**Student:** This NiGe film has openings over an area fraction of 0.48, and you say its sheet resistance has gone up by an order of magnitude. I don't see why it should rise at all. No germanide was lost. What left the openings thickened the rest, so the film has the same volume of the same conductor as before.

**Lecturer:** Let me state the claim first. Let $R_{s0}$ be the sheet resistance of the closed film and $R_s$ that of the film with openings. If the openings insulate, lie at random and cover a fraction $f<1/2$, and if the displaced germanide thickens the rest uniformly at fixed resistivity, then symmetric effective-medium theory in two dimensions gives

$$\frac{R_s}{R_{s0}}=\frac{1-f}{1-2f}.$$

The numerator carries your thickening. The denominator carries the whole effect of the openings at fixed film thickness.

## The thickness balance

**Student:** Then do my part first.

**Lecturer:** Let the closed film have thickness $t_0$ and resistivity $\rho$. I work with sheet conductance $\sigma$, the reciprocal of sheet resistance, so $\sigma_0=t_0/\rho=1/R_{s0}$. Over an area $A$ the conserved volume gives $At_0=(1-f)At_1$, where $t_1$ is the new thickness. The remaining film therefore has

$$\sigma_1=\frac{t_1}{\rho}=\frac{\sigma_0}{1-f}.$$

**Student:** And the area mean of the sheet conductance is $(1-f)\sigma_1+f\cdot 0=\sigma_0$. Nothing has changed, which is my point.

**Lecturer:** The mean of $\sigma$ gives the sheet conductance if the electric field is uniform, because then the mean of $\sigma E$ is the mean of $\sigma$ times $E$. Look at the rim of an opening. No current crosses it, so in the film the field component normal to the rim must vanish there. A uniform field violates that wherever the rim isn't parallel to the field. So the field is distorted, and we need an effective sheet conductance $\sigma_*$ defined by

$$\langle \sigma \mathbf E\rangle=\sigma_*\langle \mathbf E\rangle ,$$

with angle brackets for area means. Then $R_s=1/\sigma_*$.

## First derivation: disks in an effective sheet

**Student:** How do you get $\sigma_*$ without knowing the shape of every opening?

**Lecturer:** By a self-consistent replacement. Take one region, either film or opening, and model it as a disk of radius $a$ and sheet conductance $\sigma_i$. Replace everything around it by a uniform sheet with the unknown $\sigma_*$. Far from the disk the field is $E_0$ along $x$. In polar coordinates about the centre, the potential obeys Laplace's equation on both sides of the rim, and we can write

$$\phi_{\rm in}=-E_i\,r\cos\theta,\qquad \phi_{\rm out}=\left(-E_0r+\frac{B}{r}\right)\cos\theta .$$

Continuity of the potential at $r=a$ gives

$$E_i=E_0-\frac{B}{a^2}.$$

Continuity of the radial current, $-\sigma\,\partial\phi/\partial r$, gives

$$\sigma_iE_i=\sigma_*\left(E_0+\frac{B}{a^2}\right).$$

Add $\sigma_*$ times the first equation to the second. The unknown $B$ drops out:

$$(\sigma_i+\sigma_*)E_i=2\sigma_*E_0\quad\Rightarrow\quad E_i=\frac{2\sigma_*}{\sigma_i+\sigma_*}\,E_0 .$$

The field inside is uniform, and the radius has disappeared from it. Disks of different sizes can therefore share one formula.

**Student:** That's one disk. Where does the fraction $f$ come in?

**Lecturer:** In the closure. The field $E_0$ that acts on each region is taken to be the mean field of the whole film. The area mean of the inside fields must then return $E_0$. With a sheet conductance $\sigma_2$ in the openings,

$$(1-f)\frac{2\sigma_*}{\sigma_1+\sigma_*}+f\,\frac{2\sigma_*}{\sigma_2+\sigma_*}=1. \tag{1}$$

**Student:** I object to the second term. An insulating opening carries no current. Why does its field count?

**Lecturer:** Because the mean field is fixed by the applied voltage. Put electrodes at the two ends of a strip of length $\ell$ with a voltage $V$ between them. Along any straight line from end to end the field integrates to $V$, whether or not the line crosses openings. So the area mean is $V/\ell$, with the openings included. To define the potential inside an opening, give it a small $\sigma_2>0$ and let $\sigma_2\to0$ afterwards.

**Student:** Fine, but you balanced the field. The definition of $\sigma_*$ also needs the mean current.

**Lecturer:** It follows from the same condition. For each region

$$\sigma_i\,\frac{2\sigma_*}{\sigma_i+\sigma_*}=2\sigma_*-\sigma_*\,\frac{2\sigma_*}{\sigma_i+\sigma_*}.$$

Take the area mean and use (1) for the last fraction. The right side becomes $2\sigma_*-\sigma_*=\sigma_*$. The mean current is therefore $\sigma_*E_0$, as the definition demands.

**Student:** Then let the openings insulate.

**Lecturer:** For a solution with $\sigma_*>0$, the limit $\sigma_2\to0$ turns the second term of (1) into $2f$. This leaves

$$2(1-f)\sigma_*=(1-2f)(\sigma_1+\sigma_*).$$

Collect the terms in $\sigma_*$. Their coefficient is $2-2f-1+2f=1$, so

$$\sigma_*=(1-2f)\,\sigma_1 .$$

This is positive for $f<1/2$, as we required. Now insert the thickness balance:

$$\frac{R_s}{R_{s0}}=\frac{\sigma_0}{\sigma_*}=\frac{(1-f)\sigma_1}{(1-2f)\sigma_1}=\frac{1-f}{1-2f}.$$

## Second derivation: a sum rule for a network

**Student:** I'm not convinced. You assumed disks, and disks of film and disks of opening can't tile a plane. Perhaps the factor 2 is an accident of the disk.

**Lecturer:** Then let's drop the disks, the applied field and the averaging of fields. Divide the film into equal square cells and let each cell be one bond of a square network. If neighbouring nodes are a distance $d$ apart, each bond is the diagonal of a cell of area $d^2/2$. These cells tile the plane, with two of them per node. A cell is film with probability $1-f$ and opening with probability $f$, independently of the others. In a large network the fraction of opening bonds is then the area fraction $f$.

**Student:** What conductance does a bond get?

**Lecturer:** The sheet conductance of its cell. To see that this is the right scale, take a uniform network with bond conductance $g$, and drive current along one bond direction. Bonds across the current join points of equal potential and carry nothing. With $M$ parallel chains of $N$ bonds each, the conductance is $gM/N$. The width-to-length ratio is also $M/N$, so the network has sheet conductance $g$.

**Student:** So far that's a drawing of the film, not a result.

**Lecturer:** The result comes from a sum rule. Take any connected network with $n$ nodes. Bond $e$ has conductance $g_e$, and $b_e$ is the column vector with $+1$ at one end of the bond, $-1$ at the other and zeros elsewhere. Kirchhoff's current law reads $J=LV$, where $V$ holds the node potentials, $J$ the currents fed in from outside, and

$$L=\sum_e g_e\,b_eb_e^{T}.$$

Feed a unit current in at one end of bond $e$ and take it out at the other, so $J=b_e$. With the pseudoinverse $L^+$ the potentials are $V=L^+b_e$ up to a constant, and the resistance between the two ends is

$$R_e=b_e^{T}L^+b_e .$$

Multiply by $g_e$ and sum over the bonds:

$$\sum_e g_eR_e=\operatorname{tr}\Big(L^+\sum_e g_e\,b_eb_e^{T}\Big)=\operatorname{tr}(L^+L)=n-1. \tag{2}$$

The last step holds because, in a connected network with positive conductances, $LV=0$ forces all node potentials to be equal. So $L^+L$ projects onto a space of dimension $n-1$, and its trace is that dimension. Equation (2) is Foster's theorem.

**Student:** Your network isn't connected. A node whose four bonds are all openings hangs in the air.

**Lecturer:** That's why I again keep $\sigma_2>0$ in the openings until the end. The network is then connected for every arrangement of openings, and (2) holds for each of them.

Join opposite edges of the network so that it has no border. It has $n$ nodes and $2n$ bonds, and the mean of $g_eR_e$ over the bonds is

$$\frac{n-1}{2n}\;\longrightarrow\;\frac12\qquad(n\to\infty).$$

**Student:** But $R_e$ depends on the whole neighbourhood of the bond.

**Lecturer:** Separate the bond from its neighbourhood. Between its two ends, bond $e$ lies in parallel with the rest of the network, whose conductance I call $G_e$. Then $R_e=1/(g_e+G_e)$, still without approximation. Now comes the one mean-field step: replace every $G_e$ by a common value $G$. The sum rule becomes

$$(1-f)\frac{\sigma_1}{\sigma_1+G}+f\,\frac{\sigma_2}{\sigma_2+G}=\frac12. \tag{3}$$

**Student:** That gives $G$, the conductance around a bond. I asked for the sheet conductance.

**Lecturer:** Match the random network to a uniform one that has the same $G$. In a uniform network with bond conductance $\sigma_*$, all bonds are equivalent by translation and by a quarter turn. Each must then have the mean value from the sum rule:

$$\frac{\sigma_*}{\sigma_*+G}=\frac12\quad\Rightarrow\quad \sigma_*=G .$$

We have already shown that this uniform network has sheet conductance $\sigma_*$. So I write $\sigma_*$ for $G$ in (3) and multiply by both denominators and by 2:

$$2(1-f)\sigma_1(\sigma_2+\sigma_*)+2f\sigma_2(\sigma_1+\sigma_*)=(\sigma_1+\sigma_*)(\sigma_2+\sigma_*).$$

Collecting powers of $\sigma_*$ gives

$$\sigma_*^2-(1-2f)(\sigma_1-\sigma_2)\,\sigma_*-\sigma_1\sigma_2=0. \tag{4}$$

The product of the roots is $-\sigma_1\sigma_2$, which is negative. So there is one positive root:

$$\sigma_*=\tfrac12\left[(1-2f)(\sigma_1-\sigma_2)+\sqrt{(1-2f)^2(\sigma_1-\sigma_2)^2+4\sigma_1\sigma_2}\,\right]. \tag{5}$$

**Student:** And now $\sigma_2\to0$. The square root becomes $|1-2f|\,\sigma_1$.

**Lecturer:** Yes, and the absolute value matters. For $f<1/2$ the two terms add, and $\sigma_*=(1-2f)\sigma_1$. For $f\ge1/2$ their sum is zero, and the model film no longer conducts. Below the threshold, $\sigma_1=\sigma_0/(1-f)$ gives once more

$$\frac{R_s}{R_{s0}}=\frac{\sigma_0}{(1-2f)\sigma_1}=\frac{1-f}{1-2f}.$$

**Student:** Where did the factor 2 of the disk go?

**Lecturer:** Here it is the number of bonds per node. In the first derivation it came from the boundary conditions on a circle.

## What each route assumes

**Student:** If two independent routes agree, the formula is proved for my film.

**Lecturer:** It's proved from either set of premises. Whether your film meets them is a separate matter. Both routes share these:

- The germanide keeps its volume and its resistivity, and the remaining film has one thickness.
- The regions are wide compared with the film thickness, so the current flows in the plane.
- The openings carry no current, and $f<1/2$.

The disk route adds three more:

- Film regions and openings are both represented by disks.
- The surroundings of each disk are a uniform sheet with conductance $\sigma_*$.
- The far field at each disk equals the mean field of the film.

The network route has a different list:

- The film is a large square network of equal cells, each of them film or opening independently of the others.
- The conductance $G_e$ around a bond is replaced by one value for all bonds.
- The uniform network with the same $G$ represents the sheet conductance.

**Student:** The disk list bothers me. Why should film be a disk at all? I'd call the film the host and the openings the holes.

**Lecturer:** Then you change the premise, and the answer changes with it. Let the film be a connected host with mean field $E_h$, and let each circular hole sit in that host with $E_h$ as its far field. Our disk formula with $\sigma_i=0$, and with $\sigma_1$ in place of $\sigma_*$, gives a field $2E_h$ in the hole. The mean field is $(1-f)E_h+2fE_h=(1+f)E_h$, and the mean current is $(1-f)\sigma_1E_h=\sigma_0E_h$. Therefore

$$\left(\frac{R_s}{R_{s0}}\right)_{\rm host}=1+f .$$

Compare that with the symmetric result in the form

$$\frac{R_s}{R_{s0}}=1+\frac{f}{1-2f}.$$

The two agree to first order in $f$. At $f=$ 0.48 they give 1.48 and 13. The word "symmetric" thus carries weight: it says that film and openings enter on the same footing, so that openings can join up and cut the film.

The plot below shows both ratios against $f$ on a logarithmic vertical scale, for insulating openings and germanide of fixed volume and resistivity. The curves start out together, but the symmetric one turns steeply upward as $f$ approaches 1/2, while the host one keeps rising gently. At the vertical line, which marks your film at $f=$ 0.48, they are already a factor of 8.8 apart.

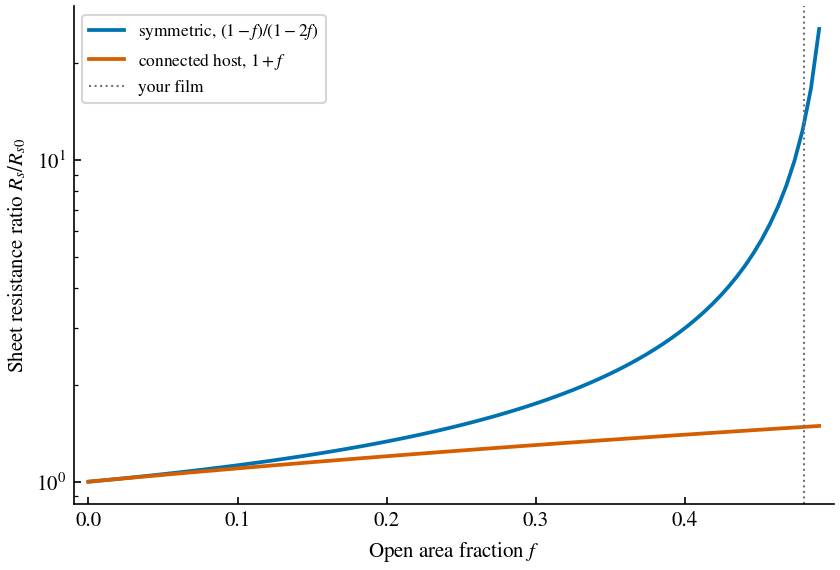

**Student:** So if my openings stay round and separate, I should use your second formula?

**Lecturer:** If they also meet the host premise about the far field, yes. The area fraction alone doesn't decide between the two formulas. You need to know how the openings are arranged.

**Student:** And the insulating openings? There's a germanium substrate under them.

**Lecturer:** Equation (5) tells us how little conduction we may neglect. Suppose each opening has a sheet conductance $\sigma_2=s\sigma_1$ and connects to the film at its rim without contact resistance. Write $\delta=1-2f$. Expanding (5) for small $s$ at fixed $\delta>0$ gives

$$\frac{\sigma_*}{\sigma_1}=\delta+\frac{1-\delta^2}{\delta}\,s+\dots$$

The relative correction is $s(1-\delta^2)/\delta^2$. To neglect the substrate we need

$$s\ll\frac{\delta^2}{1-\delta^2}.$$

It isn't enough that $s\ll1$. For your film the right side is 0.00160.

**Student:** Give me a case.

**Lecturer:** Take an assumed ratio $s=$ 10⁻⁴. Equation (5) then lowers $R_s/R_{s0}$ from 13 to 12.3. The openings conduct ten thousand times less than the film in this model, yet the sheet resistance falls by 5.56 percent.

## The film near its threshold

**Student:** Now put in numbers for insulating openings.

**Lecturer:** Let the closed film be 20 nm thick, with an assumed sheet resistance of 10 Ω per square. The sheet resistances below belong to this model film.

| Open fraction $f$ | Remaining thickness (nm) | $R_s/R_{s0}$ | $R_s$ (Ω per square) |
|---|---|---|---|
| 0.40 | 33.3 | 3 | 30 |
| 0.45 | 36.4 | 5.50 | 55 |
| 0.48 | 38.5 | 13 | 130 |
| 0.49 | 39.2 | 25.5 | 255 |

**Student:** So the thickening I insisted on did nothing?

**Lecturer:** It did a good deal. Without it, $\sigma_1$ would equal $\sigma_0$ and the ratio would be $1/(1-2f)$, which is 25 at your fraction. Thickening multiplies that by $1-f$. But this factor stays above one half for all $f<1/2$, while $1/(1-2f)$ grows without bound as $f\to1/2$. So thickening can't remove the divergence.

**Student:** The last two rows worry me. The open fraction changes by 0.0100 and the resistance changes by a factor of 1.96.

**Lecturer:** Differentiate the logarithm of the result:

$$\frac{d}{df}\ln\frac{R_s}{R_{s0}}=-\frac1{1-f}+\frac2{1-2f}=\frac{1}{(1-f)(1-2f)}.$$

At $f=$ 0.48 this slope is 48.1. For a small error $\Delta f$ in the open fraction, the relative error of the predicted $R_s$ is the slope times $\Delta f$.

**Student:** Then I'd rather go the other way and find $f$ from the resistance.

**Lecturer:** Within the same premises you can. With $r=R_s/R_{s0}$, the result reads $r(1-2f)=1-f$, so

$$f=\frac{r-1}{2r-1}.$$

The steep slope now works for you. A small relative error $\Delta r/r$ shifts $f$ by $(1-f)(1-2f)\,\Delta r/r$. If $r$ is uncertain by one tenth of its value near $r=$ 13, the inferred fraction shifts by about 0.0021.